Deep-donor distortion of a high-frequency capacitance profile

Uniform n-type material with N_d shallow and N_t deep donors per volume can give a capacitance profile that rises with depth. If the deep donors follow the slow bias but not the probe signal, the apparent density at depletion width W is

N_app(W) = N_d + N_t (1 − λ/W), for W > λ.

Here λ is the distance from the depletion edge back to the plane where the deep level crosses the Fermi level. The derivation finds the band bending for given charge boundaries, then lets these boundaries move in two ways: one for the probe signal and one for the bias step.

1. Conventions and premises

The metal contact is at x = 0 and the semiconductor fills x > 0. The elementary charge q is positive, ε is the static permittivity of the semiconductor, and C is capacitance per unit area. The reverse bias V_R is counted positive. The band bending u(x) is the upward shift of the bands relative to the neutral bulk, divided by q, so it is a positive voltage. Its value at the metal is

ψ = u(0) = V_bi + V_R,

where V_bi is the band bending at zero bias. It is taken as constant, and no voltage is lost in series resistance or an interface layer.

The premises are:

P1. N_d and N_t do not depend on x. All shallow donors are ionised.

P2. Depletion approximation: there are no free carriers in the charge balance for 0 < x < W, and the material is neutral for x > W.

P3. Each deep donor has one level E_T. It is neutral when occupied by an electron and carries charge +q when empty. E_T denotes the energy at which the occupancy is one half when it coincides with the Fermi level, so any degeneracy factor is contained in it.

P4. In the bulk, E_T lies below the Fermi level E_F by Δ = E_F − E_T > 0, with Δ much larger than kT. The occupancy is treated as a step: deep donors are occupied where E_T is below E_F and empty where it is above.

P5. Deep donors exchange electrons with the conduction band alone. The electron quasi-Fermi level is flat, at the bulk value E_F, from the neutral region through the crossing plane. Nearer the metal, electron capture is slower than emission, so the deep donors there are empty.

P6. At every value of the slow bias the deep donors reach their steady state. During a period of the probe signal their charge does not change. Electrons at the depletion edge follow both.

2. What P6 requires of the time scales

Let f be the occupancy of a deep donor, e its emission rate, c its capture coefficient and n the local electron density. Then

df/dt = c n (1 − f) − e f.

For given n, a deviation from steady state decays at the rate c n + e. This is at least e, so after a waiting time t at most the fraction exp(−e t) of the deviation remains. The first half of P6 therefore requires e t ≫ 1.

For the second half, look at the crossing plane, where f = 1/2 and hence c n = e. A small electron-density signal δn of angular frequency ω produces an occupancy signal δf with

iω δf = c δn/2 − 2e δf,

δf = [c δn/(4e)] / (1 + iω/(2e)).

Compared with its value at ω → 0, the response is reduced by the factor 1/√(1 + (ω/2e)²). The second half of P6 therefore requires ω ≫ 2e.

3. Charge and band bending

Going from the bulk towards the metal, the bands rise and carry E_T with them. Call the plane where E_T reaches E_F x = a. By P4 and P5 the deep donors are empty for 0 < x < a and occupied for a < x < W. The charge density is therefore

ρ = q (N_d + N_t) for 0 < x < a,
ρ = q N_d for a < x < W.

The electrostatic potential obeys Poisson's equation with −ρ/ε on the right. Since u is the potential of the bulk minus the local potential, its sign is opposite:

u″(x) = ρ(x)/ε, with u(W) = 0 and u′(W) = 0.

The two boundary conditions state that the neutral bulk has no band bending and no field. Integration by parts gives

∫₀^W x u″ dx = [x u′]₀^W − ∫₀^W u′ dx = 0 − [u(W) − u(0)] = u(0) = ψ.

Each sheet of charge thus contributes to ψ in proportion to its distance from the metal. Inserting ρ,

ψ = (q/ε) [ (N_d + N_t) a²/2 + N_d (W² − a²)/2 ],

ψ(W, a) = (q/2ε) (N_d W² + N_t a²).   (1)

The total positive charge per area is

Q(W, a) = q (N_d W + N_t a).   (2)

Equations (1) and (2) treat W and a as separate variables. This separation matters below, because the probe signal moves W alone, while the slow bias moves both.

4. The distance λ is fixed

Between a and W the charge density is q N_d. Two integrations from the edge give

u(x) = q N_d (W − x)²/(2ε), for a ≤ x ≤ W.

The level E_T has to rise by Δ to reach E_F, so q u(a) = Δ. With λ = W − a,

q² N_d λ²/(2ε) = Δ,

λ = √[ 2εΔ/(q² N_d) ].   (3)

Neither V_R nor N_t appears in (3). The bias drops out because the crossing is set by the band bending counted from the depletion edge. N_t drops out because the deep donors between the crossing and the edge are neutral.

The crossing is also unique: ρ > 0 makes u fall steadily from the metal to the edge, so u takes the value Δ/q once. It exists if ψ > Δ/q, which is the same condition as W > λ.

5. The probe signal measures W

By P6 the probe signal leaves the deep-donor charge as it is, so a stays constant. From (2) and (1),

δQ = q N_d δW,
δψ = (q N_d W/ε) δW.

Their ratio is the high-frequency capacitance:

C = δQ/δψ = ε/W.   (4)

The deep donors affect the value of W at a given bias, but they do not alter the relation between C and W.

6. The profile formula

The apparent density is defined by

N_app = (2/(qε)) / [ d(1/C²)/dV_R ],   (5)

and is plotted at the depth ε/C, which equals W by (4).

The definition is calibrated on material without deep donors. There (1) reduces to ψ = q N_d W²/(2ε), so 1/C² = W²/ε² = 2ψ/(qε N_d). Its slope against V_R is 2/(qε N_d), and (5) returns N_d.

7. The slow bias moves both boundaries

Between two settings of the slow bias, the deep donors reach their new steady state. By (3) the crossing keeps its distance from the edge, so a = W − λ. Equation (1) becomes

ψ(W) = (q/2ε) [ N_d W² + N_t (W − λ)² ].   (6)

Since V_bi is constant, dV_R = dψ. Differentiating (6) with λ constant,

dV_R/dW = (q/ε) [ N_d W + N_t (W − λ) ].

Equation (4) gives

d(1/C²)/dW = 2W/ε².

The chain rule turns (5) into

N_app = (2/(qε)) × (dV_R/dW) / (d(1/C²)/dW)
= (2/(qε)) × (q/ε) [ N_d W + N_t (W − λ) ] × ε²/(2W)
= [ N_d W + N_t (W − λ) ]/W,

and therefore

N_app(W) = N_d + N_t (1 − λ/W), for W > λ.   (7)

The factor 1 − λ/W has a direct reading. When the edge advances by dW, the charge q N_d dW appears at W and the charge q N_t dW appears at W − λ. The second charge is nearer the metal, so it adds less band bending by the factor (W − λ)/W. The profile formula assigns all the added charge to the depth W and so counts the deep donors with this reduced weight.

8. Consequences

Limits. At W = λ equation (7) gives N_d. For W < λ there is no crossing, all deep donors are neutral, and the calibration in section 6 again gives N_d. The profile is therefore continuous at λ. For W → ∞ it tends to N_d + N_t.

False gradient. The slope is dN_app/dW = N_t λ/W², which is positive although both donor densities are uniform.

Fast bias ramp. Suppose the reverse bias increases in a time short compared with 1/e. The deep-donor charge is then frozen during the ramp as well, a is constant in (1), and dV_R/dW = q N_d W/ε. Equation (5) gives N_app = N_d. A fast ramp thus separates the shallow density from the sum.

Straight-line plot. Equation (7) can be written

N_app = (N_d + N_t) − N_t λ (1/W).

Plotted against 1/W, the slow profile is a straight line with intercept N_d + N_t and slope −N_t λ. With N_d from the fast ramp, the intercept gives N_t, the slope gives λ, and (3) gives Δ.

Low-frequency capacitance. If the deep donors also followed the probe signal, both boundaries would move with a = W − λ. Then dQ = q (N_d + N_t) dW, and division by dψ gives

C_low = ε (N_d + N_t)/(W N_app).

Hence C/C_low = N_app/(N_d + N_t). The distortion of the profile and the difference between the two capacitances have the same origin.

9. Width as a function of bias

To predict a reading at a given bias, (6) has to be solved for W. Written as a quadratic equation it is

(N_d + N_t) W² − 2 N_t λ W + N_t λ² − 2εψ/q = 0.

Using (3) to replace N_d λ² by 2εΔ/q² under the root,

W = { N_t λ + √[ (2ε/q) ((N_d + N_t) ψ − N_t Δ/q) ] } / (N_d + N_t).   (8)

The positive sign is required: the other root is at most N_t λ/(N_d + N_t), which is smaller than λ. As a check, ψ = Δ/q makes the square root equal to N_d λ, and (8) gives W = λ.

10. Numerical illustration: sulfur-related deep donors in n-type silicon

The temperature is 300 K. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute), so ε is this number times the vacuum permittivity. The sulfur-related donors are represented by the one-level model of P3. Its parameters are assumed:

shallow donors: N_d = 10¹⁵ cm⁻³
deep donors: N_t = 5 × 10¹⁴ cm⁻³
depth of the level below the bulk Fermi level: Δ = 0.3 eV
band bending at zero bias: V_bi = 0.6 V
emission rate: e = 100 s⁻¹

The results below are those of this model.

Time scales. With a probe frequency of 1 MHz, the deep-donor response at the crossing is reduced by the factor 3.2 × 10⁻⁵. With a wait of 0.1 s at each bias, at most the fraction 4.5 × 10⁻⁵ of a deviation from steady state remains. Both conditions of section 2 are met.

Occupancy step. In the bulk the fraction of ionised deep donors is 1/(1 + exp(Δ/kT)) = 9.1 × 10⁻⁶, so the bulk electron density is set by N_d. At the crossing the slope of u has the magnitude q N_d λ/ε = 2Δ/(qλ). The band bending therefore changes by kT/q over a length of about λkT/(2Δ) = 27 nm, which is less than a tenth of λ.

Crossing distance. Equation (3) gives λ = 0.623 µm. Since V_bi exceeds Δ/q, the crossing is present already at zero bias.

Equations (8), (4) and (7) then give:

V_R (V) | W (µm) | C (nF/cm²) | N_app (cm⁻³)
0 | 0.864 | 12.0 | 1.14 × 10¹⁵
1 | 1.34 | 7.70 | 1.27 × 10¹⁵
4 | 2.18 | 4.76 | 1.36 × 10¹⁵
10 | 3.22 | 3.22 | 1.40 × 10¹⁵

The apparent density rises down the table and stays between N_d and N_d + N_t = 1.50 × 10¹⁵ cm⁻³.

The profile has a kink at W = λ, where it leaves N_d and begins a rise that flattens towards N_d + N_t. The curve shows N_app against W from (7), continued at N_d for W < λ, with N_d = 10¹⁵ cm⁻³, N_t = 5 × 10¹⁴ cm⁻³ and Δ = 0.3 eV held fixed; the points are the four table rows.

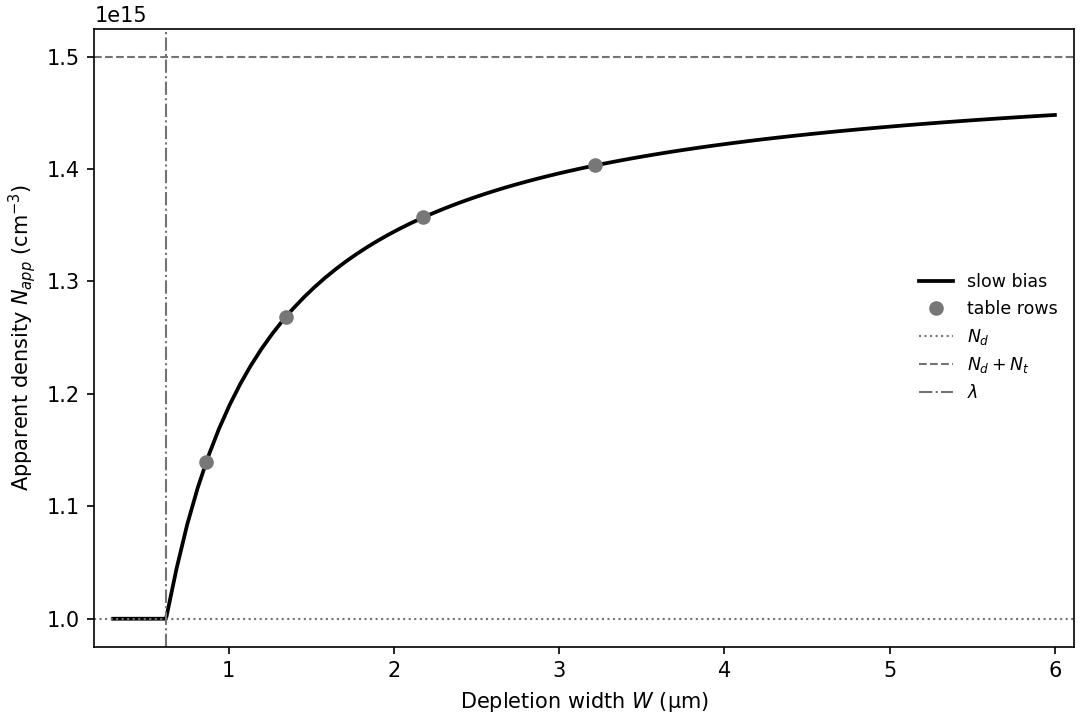

The same value follows from capacitances, as in a measurement. At reverse biases 0.1 V below and above 4 V, the model capacitances are 4.8066 and 4.7109 nF/cm². Replacing the derivative in (5) by the difference quotient of 1/C² gives N_app = 1.36 × 10¹⁵ cm⁻³, in agreement with the table row for 4 V.

The straight-line plot recovers the input. The rows for 1 V and 10 V give the intercept 1.50 × 10¹⁵ cm⁻³ and the slope magnitude 3.11 × 10¹⁰ cm⁻². Subtracting N_d from the intercept gives N_t = 5.00 × 10¹⁴ cm⁻³. The slope magnitude divided by N_t is λ = 0.623 µm, and (3) returns Δ = 0.300 eV.